Roughness of uncorrelated site-by-site oxidation at the Si–SiO₂ interface

1. Model and result

Divide the silicon under a growing oxide into N columns of equal cross-section, normal to the starting surface and labelled i = 1, …, N, with N ≥ 2. Each column has a single interface position, so the model contains no overhangs and no silicon islands enclosed in oxide. An oxidation event converts the top silicon site of one column and moves the interface of that column a distance h into the silicon. Events are irreversible. One monolayer of oxidation means N events, which is one per column on average.

Depth is measured from the starting surface, taken as flat, and is positive into the silicon. A column that has taken nᵢ steps has its interface at depth zᵢ = h nᵢ. For one interface, the mean depth z̄ and the root-mean-square (rms) width W are defined by

z̄ = (1/N) Σᵢ zᵢ,
W² = (1/N) Σᵢ (zᵢ − z̄)² = (1/N) Σᵢ zᵢ² − z̄².   (1)

A column leads if zᵢ > z̄ and lags if zᵢ < z̄.

The events are random, so W differs from run to run. Angle brackets ⟨ ⟩ denote the average over repeated runs, and Var and Cov denote the variance and covariance over those runs. The mean silicon recession is Z = ⟨z̄⟩. It is the thickness of silicon consumed, not the thickness of oxide grown. The roughness w is the large-area value of the width: w² is the limit of ⟨W²⟩ as N → ∞ at fixed Z.

Let every column step independently at the same constant rate, where "constant rate" means a constant probability per unit time. The result to be derived is

⟨W²⟩ = (1 − 1/N) hZ,   and hence   w = √(hZ).   (2)

2. First route: the master equation of one column

This route follows one column in time and then assembles the interface from N independent copies.

Step 1: balance of probability. In a short interval dt a column steps with probability r dt. The rate r is the same for all columns, and it depends neither on the depth of the column nor on the time since its last step. Let Pₙ(t) be the probability that the column has taken n steps by time t. Level n gains probability from level n − 1 and loses it to level n + 1:

dPₙ/dt = r Pₙ₋₁ − r Pₙ,   n = 0, 1, 2, …   (3)

Here P₋₁ = 0. The flat start means P₀(0) = 1 and Pₙ(0) = 0 for n ≥ 1.

Step 2: solution. Collect the probabilities in the generating function G(x, t) = Σₙ Pₙ(t) xⁿ, where x is an auxiliary variable. Multiply equation (3) by xⁿ and sum over n. The gain term gives r x G, because shifting the index by one brings out a factor x, and the loss term gives −r G. Therefore

∂G/∂t = r (x − 1) G,   G(x, 0) = 1.   (4)

For each x this is a first-order linear equation in t. With the abbreviation λ = rt its solution is

G = exp[λ (x − 1)].   (5)

Expanding the exponential in powers of x gives the Poisson distribution,

Pₙ = exp(−λ) λⁿ/n!.   (6)

Step 3: mean and variance. Differentiating the series for G once and twice with respect to x, and setting x = 1, gives ⟨n⟩ and ⟨n(n − 1)⟩. From equation (5) these are λ and λ². The variance of the step count is then

Var n = ⟨n(n − 1)⟩ + ⟨n⟩ − ⟨n⟩² = λ² + λ − λ² = λ.

Multiplying by h and h² converts counts to depths. The mean depth Z and the depth variance σ² of one column are

Z = hλ,   σ² = h²λ = hZ.   (7)

Rate and time enter through the single product λ, and eliminating λ in favour of Z removes both.

Step 4: from one column to the interface. The width W is measured about the mean z̄ of the same interface, and z̄ itself fluctuates about Z. Write zᵢ − Z = (zᵢ − z̄) + (z̄ − Z), square, and average over the columns. The cross term vanishes because Σᵢ (zᵢ − z̄) = 0, which leaves

(1/N) Σᵢ (zᵢ − Z)² = W² + (z̄ − Z)².   (8)

Now average over runs. The left side becomes σ². The last term becomes the variance of the mean of N independent columns, which is σ²/N. Hence

⟨W²⟩ = σ² − σ²/N = (1 − 1/N) hZ.   (9)

Letting N → ∞ at fixed Z gives w = √(hZ).

3. Second route: bookkeeping of single events

This route follows the whole interface one event at a time. It uses no clock and no distribution of column depths.

Step 1: the effect of one event. Take an interface of any shape and let column j advance by h. The sum Σᵢ zᵢ² rises by

(zⱼ + h)² − zⱼ² = 2h zⱼ + h².

The mean depth rises by h/N, so z̄² rises by 2h z̄/N + h²/N². Inserting both changes in the last form of equation (1) gives

ΔW² = (h/N) [2d + (1 − 1/N) h],   d = zⱼ − z̄.   (10)

The offset d is the position of the reacting column relative to the mean, taken just before the event. It is positive for a leading column and negative for a lagging one.

Step 2: the sum over a run. Start from the flat surface and stop after K events. The mean depth is then hK/N in every run, so Z = hK/N. Let dₖ be the offset of the event that occurs when k events have already taken place, with k = 0, …, K − 1. Adding equation (10) over the run gives

W² = (1 − 1/N) hZ + 2ZD,   D = (1/K) Σₖ dₖ.   (11)

Here D is the mean offset of the reacting columns. No probability has been used so far, so equation (11) holds for each single run and for any rule that selects the columns.

Step 3: the equal-chance premise. Assume that each event falls on any given column with probability 1/N, whatever the earlier events were. For a given interface, the expected offset of the next event is then

(1/N) Σⱼ (zⱼ − z̄) = 0.

Since this is zero for every interface, ⟨dₖ⟩ = 0 for every k, and ⟨D⟩ = 0. The average of equation (11) is

⟨W²⟩ = (1 − 1/N) hZ = (1 − 1/N) h²K/N.   (12)

Letting N → ∞ at fixed Z again gives w = √(hZ).

Step 4: the scatter between runs. By equation (11), W² differs from its average by 2ZD = (2h/N) Σₖ dₖ. Each offset has zero expectation whatever happened before it, so the product of two different offsets averages to zero. The variance of the sum is therefore the sum of the ⟨dₖ²⟩.

For a given interface, the expected square of the next offset is (1/N) Σⱼ (zⱼ − z̄)², which is the current W². Equation (12), applied after k events, then gives ⟨dₖ²⟩ = (1 − 1/N) h²k/N. The sum of k from 0 to K − 1 is K(K − 1)/2, so

Var(W²) = (4h²/N²) Σₖ ⟨dₖ²⟩ = 2h⁴ (N − 1) K (K − 1)/N⁴.   (13)

Dividing the square root of this by equation (12) gives the relative standard deviation of W²:

ε = √[2 (K − 1)/(K (N − 1))].   (14)

This is smaller than √[2/(N − 1)] and tends to zero as N grows. The width of a single run thus converges in probability to √(hZ) as the area increases.

4. What each route assumes

Both routes assume a flat start, one interface position per column, one step height h and no reverse steps. They differ in how randomness enters.

The first route adds three premises:

(a) Stepping has no memory: the chance of a step depends neither on the depth of the column nor on how long it has waited.
(b) All columns have the same rate.
(c) The columns step independently of one another.

Premises (a) and (b) give the single-column result (7), and premise (c) enters the derivation in passing from equation (8) to equation (9). The third premise cannot be dropped. If all columns stepped together at the same random instants, each would still obey equation (7), but W would stay zero. In return for its premises, the first route supplies the time scale and the full depth distribution (6).

The rate need not be constant in time. If r is a prescribed function r(t), common to all columns, equation (5) still solves equation (4), with λ equal to the integral of r from 0 to t. Equations (7) and (9) follow unchanged.

Equality of the rates does matter. Suppose that each column has its own fixed rate, drawn independently from a distribution with mean r and relative standard deviation c. By the law of total variance, Var n is the mean Poisson variance rt plus the variance (crt)² of the Poisson mean. Therefore

w² = hZ + c²Z².   (15)

A frozen spread of rates raises the roughness above √(hZ).

The second route adds a single premise: every column has the same chance of receiving the next event, whatever the history. It assumes nothing about when events occur. The common rate may therefore depend on the mean depth already reached, as it does in a model where a thickening oxide throttles the oxidant supply to all columns alike. Such a slowdown changes the time needed to reach Z and leaves the roughness at that Z unchanged. Equation (10) also holds for a rough start of width W₀. With Z counted from the initial mean depth, the same summation then gives ⟨W²⟩ = W₀² + (1 − 1/N) hZ.

The second route does not assume independent depths, and at fixed K they are not independent. From a flat start each depth has the variance (1 − 1/N) hZ, while the sum of all depths has none. Setting the variance of that sum to zero gives Cov(zᵢ, zⱼ) = −hZ/N for every pair of distinct columns. This covariance comes from fixing the total and does not depend on the distance between the columns.

The premises of the first route imply that of the second. Among N independent, memoryless columns of rate r, the next event falls on a given column with probability r/(Nr) = 1/N. The converse fails: events at evenly spaced times on randomly chosen columns satisfy the second route, although they do not obey equation (3).

5. A kinetic Monte Carlo run of 20 monolayers

Take a model Si–SiO₂ interface of 100 × 100 columns, with an assumed step height h = 0.14 nm and an assumed rate r = 0.5 s⁻¹ per column. The numbers that follow are predictions for this model. There are no neighbour interactions, so the rate of a column is r whatever the depths around it.

By equation (6), the probability that none of the N columns steps during a time t is exp(−Nrt). One kinetic Monte Carlo move therefore has three parts: choose a column with probability 1/N, advance it by h, and advance the clock by −ln(ξ)/(Nr), where ξ is a random number uniform between 0 and 1. Consuming 20 monolayers takes K = 2.00 × 10⁵ moves and a mean time K/(Nr) = 40 s.

Equation (2) gives the large-area roughness along the run:

Monolayers | Z (nm) | w (nm) | w/h
1 | 0.14 | 0.140 | 1
2 | 0.280 | 0.198 | 1.41
5 | 0.700 | 0.313 | 2.24
10 | 1.40 | 0.443 | 3.16
20 | 2.80 | 0.626 | 4.47

For the finite grid, equation (12) gives ⟨W²⟩ = 0.39196 nm² at the end of the run, against hZ = 0.39200 nm². By equation (13), the standard deviation of W² between runs is 0.00554 nm², so ε = 1.41 %. A grid of 16 columns taken to the same depth has ε = 36.5 %.

If the run is stopped by the clock at t = 40 s instead, equation (6) applies with λ = 20. The expected fraction of columns at depth Z = hλ is then 8.88 %, and the rest lie at least one step from that depth.

6. What a smaller roughness shows

Suppose that a second run, with the same h, N and flat start but an unknown rule that selects one column at a time, levels off at a width of 0.16 nm and has that width after 20 monolayers. This made-up reading is 0.256 times √(hZ), and its square falls short of equation (12) by the fraction f = 0.935. By Chebyshev's inequality, the probability of so large a departure under the equal-chance premise is at most ε²/f² = 2.29 × 10⁻⁴. The reading rejects that premise at this level of significance.

Equation (11) says what replaces the premise. Solved for the mean offset, it reads

D = W²/(2Z) − (h/2)(1 − 1/N).   (16)

A value of W² below (1 − 1/N) hZ means D < 0: the events have fallen, on average, on lagging columns. The reading gives D = −0.467 h. If W stays bounded while Z grows, D tends to −(h/2)(1 − 1/N), so on a large interface saturation requires the reacting columns to lag by half a step on average. Two different mechanisms meet this condition.

The first is strict layer-by-layer oxidation, defined by the rule that no column starts a new layer until all have finished the current one. A fraction θ of the columns then lies one step deeper than the rest, and equation (1) gives

W² = h² θ(1 − θ).   (17)

The width returns to zero after each layer and never exceeds h/2, which is 0.0700 nm in the model. The reading is larger than this bound, so the second run is not strictly layer-by-layer.

The second mechanism has independent columns with memory. Let each column take its first step after its own random delay, uniform between 0 and Lτ, and then step at fixed intervals τ. Here L is a positive integer. Write the delay as (u + v)τ, with u uniform on the integers 0, …, L − 1 and v uniform between 0 and 1. Write the time as t = (p + θ)τ, with an integer p ≥ L and 0 ≤ θ < 1.

Counting the steps up to time t gives n = p − u + b, where b = 1 if v ≤ θ and b = 0 otherwise. The variables u and b are independent. Their means are (L − 1)/2 and θ, and their variances are (L² − 1)/12 and θ(1 − θ). Hence

Z = h [t/τ − (L − 1)/2],
w² = h² [(L² − 1)/12 + θ(1 − θ)].   (18)

The mean recession advances at the constant speed h/τ, and the roughness stays bounded. With an assumed L = 4, w oscillates between 0.157 nm and 0.171 nm, a range that contains the reading. These columns are uncorrelated, and they occupy L or L + 1 levels at once. Saturation well below √(hZ) therefore does not by itself prove either correlation between columns or layer-by-layer oxidation.

The comparison with equation (2) also requires the depths of individual columns. If each recorded depth is the mean over a block of M independent columns, its variance is σ²/M, and the recorded large-area roughness is √(hZ/M). For M = 16 the interaction-free model shows 0.157 nm after 20 monolayers. This reduced value still grows as √Z, so readings at several depths distinguish averaging from saturation.

The block average √(hZ/M) and the columns with memory both pass close to the made-up reading at Z = 2.80 nm, but they separate at smaller depths, where the first falls and the second keeps oscillating between 0.157 nm and 0.171 nm. The plot shows their roughness against Z for h = 0.14 nm, M = 16 and L = 4, together with the equal-chance result √(hZ). The reading lies far below √(hZ) and above the layer-by-layer bound h/2.

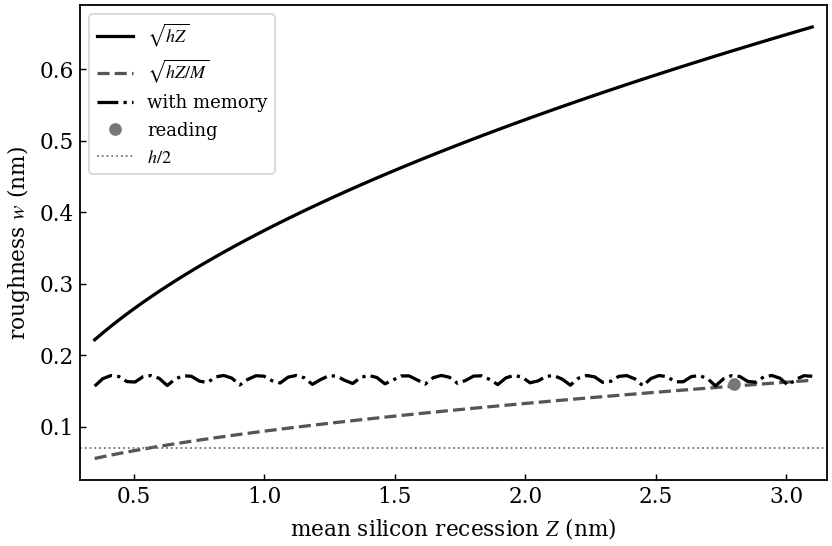

Lateral correlation is tested through depth differences. Expanding the square and using equation (1) gives Σᵢ Σⱼ (zᵢ − zⱼ)² = 2N²W². There are N(N − 1) ordered pairs of distinct columns, so

mean of (zᵢ − zⱼ)² over all distinct pairs = 2N W²/(N − 1).   (19)

In the equal-chance model and in the model with memory, relabelling the columns leaves the statistics unchanged. Neighbouring pairs then have the same expected squared difference as any other pair. For the interaction-free run, equations (12) and (19) give this difference as 2hZ = 0.784 nm².

For columns with a common mean and a common variance σ², the expected squared difference is 2σ² − 2 Cov(zᵢ, zⱼ). An expected value for neighbours below that for all pairs thus shows that neighbours are more strongly correlated than the average pair. Strict layer-by-layer oxidation is shown by a depth histogram confined to at most two adjacent levels throughout the run. If K events occur one at a time from a flat start and Z = hK/N, a value of W² below (1 − 1/N) hZ shows that the reacting columns have lagged on average, with the mean offset given in equation (16).